# Born cross section for a hydrogenic K shell: where do the prefactor and the forward tilt come from?

**Question.** I want the photoionisation cross section of a 1s electron in the field of a bare charge $Ze$, with a plane wave for the outgoing electron. My notes say that it falls as $\omega^{-7/2}$, grows as $Z^5$, and that the electrons lean towards the direction of the light. I can't reproduce the prefactor, and when I use $\boldsymbol\epsilon\cdot\mathbf r$ instead of $\boldsymbol\epsilon\cdot\mathbf p$ I get four times as much. Which one is right, and what comes out for a hydrogen atom at 1 keV?

---

**Answer.** Per 1s electron, for $\hbar\omega\gg I$,

$$\sigma=\frac{256\pi}{3}\,\alpha\left(\frac{a_0}{Z}\right)^2\left(\frac{I}{\hbar\omega}\right)^{7/2},\qquad \frac{d\sigma}{d\Omega}\propto\frac{\cos^2\theta_e}{\left(1-\frac vc\cos\theta_k\right)^4}.$$

The momentum operator gives the right limit. The derivation follows, and section 6 settles the factor of four.

## 1. Premises and notation

- One non-relativistic electron (charge $-e$, mass $m$, spin left out) moves around an infinitely heavy point charge $Ze$. Its initial state is
$$\psi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=\frac{a_0}{Z},\qquad I=\frac{\hbar^2}{2ma^2},$$
where $I$ is the binding energy.
- The light is a weak, linearly polarised plane wave, treated to first order in its vector potential. Its direction is $\mathbf n$, its wave vector $\boldsymbol\kappa=(\omega/c)\mathbf n$, and its polarisation the real unit vector $\boldsymbol\epsilon\perp\mathbf n$.
- The final state is a plane wave of wave vector $\mathbf k$ and velocity $v=\hbar k/m$.
- $\theta_e$ is the angle between $\mathbf k$ and $\boldsymbol\epsilon$; $\theta_k$ is the angle between $\mathbf k$ and $\mathbf n$.
- SI units are used, with $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$.

Energy conservation reads $\hbar\omega=I+\hbar^2k^2/2m$, or

$$1+k^2a^2=\frac{\hbar\omega}{I}.\tag{1}$$

## 2. From the golden rule to a cross section

Take $\mathbf A=A_0\boldsymbol\epsilon\cos(\boldsymbol\kappa\cdot\mathbf r-\omega t)$. Because $\nabla\cdot\mathbf A=0$, the part of $(\mathbf p+e\mathbf A)^2/2m$ linear in $\mathbf A$ is $(e/m)\mathbf A\cdot\mathbf p$. The cosine is a sum of two exponentials, and the one varying as $e^{-i\omega t}$ causes absorption. The perturbation is therefore

$$\frac{eA_0}{2m}\,e^{i\boldsymbol\kappa\cdot\mathbf r}\,\boldsymbol\epsilon\cdot\mathbf p\;e^{-i\omega t}.$$

Normalise the plane waves in a box of volume $V$. The factor $1/V$ from the squared wave function cancels the $V$ in the number of states $V\,d^3k/(2\pi)^3$. The energy delta function gives

$$\int k^2\,dk\;\delta\!\left(\frac{\hbar^2k^2}{2m}+I-\hbar\omega\right)=\frac{mk}{\hbar^2}.$$

Hence the rate per solid angle is

$$\frac{dw}{d\Omega}=\frac{2\pi}{\hbar}\,\frac{e^2A_0^2}{4m^2}\,|M|^2\,\frac{mk}{8\pi^3\hbar^2},\qquad M=\int e^{-i\mathbf k\cdot\mathbf r}e^{i\boldsymbol\kappa\cdot\mathbf r}\,\boldsymbol\epsilon\cdot\mathbf p\,\psi\,d^3r.$$

The electric field has amplitude $\omega A_0$, so the mean intensity is $\tfrac12\varepsilon_0c\,\omega^2A_0^2$. Division by $\hbar\omega$ gives the photon flux $\varepsilon_0c\,\omega A_0^2/2\hbar$. The cross section is rate over flux:

$$\frac{d\sigma}{d\Omega}=\frac{e^2k\,|M|^2}{8\pi^2\varepsilon_0c\,m\hbar^2\omega}=\frac{\alpha k}{2\pi m\hbar\omega}\,|M|^2.\tag{2}$$

## 3. The matrix element

Let $\mathbf q=\mathbf k-\boldsymbol\kappa$. With $\mathbf p=-i\hbar\nabla$, integration by parts moves the gradient onto $e^{-i\mathbf q\cdot\mathbf r}$; the surface term vanishes because $\psi$ decays exponentially. Thus

$$M=\hbar\,(\boldsymbol\epsilon\cdot\mathbf q)\,\tilde\psi(q)=\hbar k\cos\theta_e\,\tilde\psi(q),\qquad \tilde\psi(q)=\int e^{-i\mathbf q\cdot\mathbf r}\psi\,d^3r.$$

The second equality uses $\boldsymbol\epsilon\cdot\boldsymbol\kappa=0$. The photon momentum drops out of the prefactor but stays in the argument of $\tilde\psi$.

Doing the angular integral first,

$$\int e^{-i\mathbf q\cdot\mathbf r}e^{-r/a}d^3r=\frac{4\pi}{q}\int_0^\infty r\sin(qr)\,e^{-r/a}dr=\frac{8\pi a^3}{(1+q^2a^2)^2}.$$

Including the normalisation of $\psi$,

$$|\tilde\psi(q)|^2=\frac{64\pi a^3}{(1+q^2a^2)^4}.$$

Insert this into (2) and use $\hbar/(m\omega)=2a^2I/(\hbar\omega)$, which follows from the definition of $I$:

$$\frac{d\sigma}{d\Omega}=64\,\alpha a^2\,\frac{I}{\hbar\omega}\,\frac{(ka)^3\cos^2\theta_e}{(1+q^2a^2)^4}.\tag{3}$$

## 4. The angular distribution

Expand the square of $\mathbf q$:

$$1+q^2a^2=1+k^2a^2+\kappa^2a^2-2k\kappa a^2\cos\theta_k.$$

By (1), the first two terms equal $\hbar\omega/I$. Take that factor out of the rest, with $\kappa=\omega/c$ and $a^2I=\hbar^2/2m$:

$$1+q^2a^2=\frac{\hbar\omega}{I}\left[1+\frac{\hbar\omega}{2mc^2}-\frac vc\cos\theta_k\right].\tag{4}$$

Equation (3) becomes

$$\frac{d\sigma}{d\Omega}=64\,\alpha a^2\left(\frac{I}{\hbar\omega}\right)^5\left(\frac{\hbar\omega}{I}-1\right)^{3/2}\frac{\cos^2\theta_e}{\left[1+\frac{\hbar\omega}{2mc^2}-\frac vc\cos\theta_k\right]^4}.\tag{5}$$

Energy conservation also gives

$$\frac{\hbar\omega}{2mc^2}=\frac14\left(\frac vc\right)^2+\frac14(Z\alpha)^2.$$

This term is of second order in the small quantities $v/c$ and $Z\alpha$. To first order it can be dropped, which leaves the denominator $\left(1-\frac vc\cos\theta_k\right)^4$ quoted at the top.

**Where the tilt comes from.** The numerator alone is largest along $\pm\boldsymbol\epsilon$, at right angles to the light. The denominator favours smaller $q$, hence forward emission. To find the new maximum, let $\varphi$ be the azimuth of $\mathbf k$ around $\mathbf n$, measured from $\boldsymbol\epsilon$. Then $\cos^2\theta_e=\sin^2\theta_k\cos^2\varphi$, so the maximum lies in the plane of $\mathbf n$ and $\boldsymbol\epsilon$. With $u=\cos\theta_k$, setting the logarithmic derivative of $(1-u^2)(1-uv/c)^{-4}$ to zero gives

$$-\frac{2u}{1-u^2}+\frac{4v/c}{1-uv/c}=0\quad\Rightarrow\quad u=\frac{2v}{c}\ \text{ to first order.}$$

The lobes therefore lean forward by an angle $2v/c$ in radians.

## 5. The total cross section

Expand the denominator of (5) to first order in $v/c$. The correction is proportional to $\cos^2\theta_e\cos\theta_k$, which changes sign under $\mathbf k\to-\mathbf k$ and integrates to zero. So the tilt leaves the total unchanged to first order. What remains is

$$\int\cos^2\theta_e\,d\Omega=\frac{4\pi}{3},$$

and hence

$$\sigma_{\rm pw}=\frac{256\pi}{3}\,\alpha a^2\left(\frac{I}{\hbar\omega}\right)^5\left(\frac{\hbar\omega}{I}-1\right)^{3/2}.\tag{6}$$

For $\hbar\omega\gg I$ the last bracket tends to $(\hbar\omega/I)^{3/2}$, and

$$\boxed{\;\sigma_{\rm B}=\frac{256\pi}{3}\,\alpha\left(\frac{a_0}{Z}\right)^2\left(\frac{I}{\hbar\omega}\right)^{7/2}\;}\tag{7}$$

Since $I\propto Z^2$, the charge enters as $Z^{-2}\cdot Z^{7}=Z^5$, and the frequency as $\omega^{-7/2}$. Equation (7) counts one electron. For two independent electrons in the same orbital, multiply by two.

## 6. Why $\boldsymbol\epsilon\cdot\mathbf p$, and why you found a factor of four

Leave out the photon momentum, so that $\mathbf q=\mathbf k$. Between eigenstates of the same Hamiltonian $H=p^2/2m+V(r)$, the commutator $[\mathbf r,H]=i\hbar\mathbf p/m$ gives

$$|\langle f|\boldsymbol\epsilon\cdot\mathbf p|i\rangle|=m\omega\,|\langle f|\boldsymbol\epsilon\cdot\mathbf r|i\rangle|.$$

A plane wave isn't an eigenstate of the $H$ that binds the 1s electron, so this equality is no longer guaranteed. Indeed, multiplication by $\mathbf r$ becomes a gradient in $\mathbf k$, and

$$m\omega\left|\boldsymbol\epsilon\cdot\nabla_k\tilde\psi(k)\right|=m\omega\,\frac{4ka^2|\cos\theta_e|}{1+k^2a^2}\,\tilde\psi(k)=2\hbar k\,|\cos\theta_e|\,\tilde\psi(k),$$

where the last step uses $m\omega=\hbar(1+k^2a^2)/2a^2$. That amplitude is twice the one in section 3, so its cross section is four times as large.

To decide between them, replace the plane wave by the true Coulomb continuum state. Since $\nabla\psi=-(\mathbf r/r)\,\psi/a$, the function $\boldsymbol\epsilon\cdot\mathbf p\,\psi$ has angular momentum $l=1$, and it overlaps only with the $l=1$ part of the final state. In the plane wave, the radial function of that part is $j_1(kr)$. In the Coulomb state it is, up to a constant phase, $F_1(kr)/kr$, where $F_1$ is the regular Coulomb function with unit amplitude at infinity. With $\xi=1/(ka)$ and Kummer's function ${}_1F_1$,

$$\frac{F_1(kr)}{kr}=C_1\,kr\,e^{-ikr}{}_1F_1(2+i\xi;4;2ikr),\qquad C_1^2=\frac{1+\xi^2}{9}\,\frac{2\pi\xi}{1-e^{-2\pi\xi}}.$$

The radial integral needed is $J=\int_0^\infty r^2e^{-r/a}\,[F_1(kr)/kr]\,dr$. Integrating the series of ${}_1F_1$ term by term gives, for large $s$,

$$\int_0^\infty r^3e^{-sr}{}_1F_1(b;4;gr)\,dr=\frac{6}{s^4}\left(1-\frac gs\right)^{-b}.$$

For imaginary $g$ both sides are analytic in $s$ when $\mathrm{Re}\,s>0$, so the formula holds there too, with the principal branch of the power. Put $s=1/a+ik$, $g=2ik$ and $b=2+i\xi$. Then

$$1-\frac gs=\frac{1-ika}{1+ika}=e^{-2i\arctan(ka)},$$

the phases cancel, and

$$J=\frac{6\,C_1ka^4}{(1+k^2a^2)^2}\,e^{-2\xi\arctan(ka)}.$$

The plane wave corresponds to $C_1=1/3$ with the exponential replaced by 1. The squared ratio is the factor by which the Coulomb field changes (6):

$$S(\xi)=\frac{2\pi\xi\,(1+\xi^2)}{1-e^{-2\pi\xi}}\;e^{-4\xi\arctan(1/\xi)}=1-\pi\xi+\dots\tag{8}$$

The first-order term is the sum of $+\pi\xi$ from the fraction and $-2\pi\xi$ from the exponential. At high energy $\xi\to0$ and $S\to1$. The momentum form with a plane wave therefore has the correct limit, and the position form is four times too large.

The Coulomb-wave result climbs only slowly towards the Born formula (7), while the momentum form with a plane wave gets there much sooner and the position form levels off at four times that value. The curves are the dipole cross sections for hydrogen ($Z=1$), each divided by $\sigma_{\rm B}$ at the same photon energy.

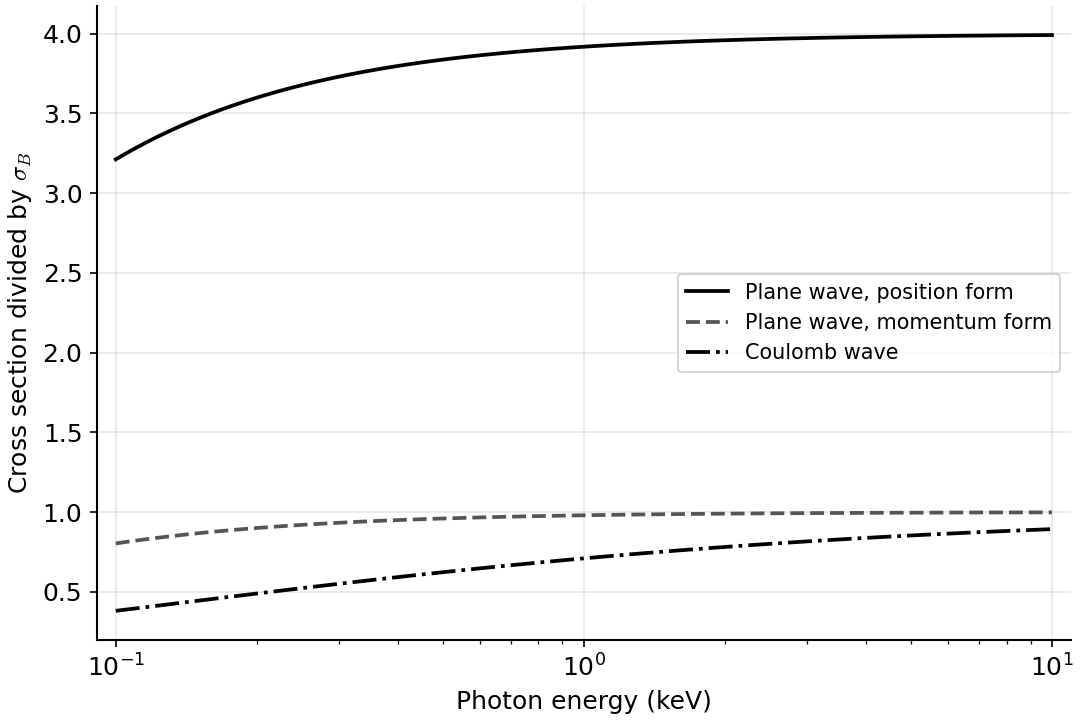

## 7. Hydrogen 1s at 1 keV

Here $Z=1$ and $a=a_0$. The inputs to the formulas are:

| Quantity | Value |
|---|---|
| $I$ | 13.6 eV |
| $\hbar\omega/I$ | 73.5 |
| $ka$ | 8.51 |
| $v/c$ | 0.0621 |
| $\xi$ | 0.117 |

Equation (7) gives

$\sigma_{\rm B}$ = **1.61 × 10⁻²³ cm²**.

Keeping the threshold factor, equation (6) gives 1.58 × 10⁻²³ cm². The lobes of the angular distribution lean forward by $2v/c$, which is 7.1 degrees.

The Coulomb factor (8) is $S$ = 0.724, which brings the dipole cross section down to 1.14 × 10⁻²³ cm². The boxed Born formula is thus larger than the Coulomb-wave result by a factor of 1.41 at this photon energy.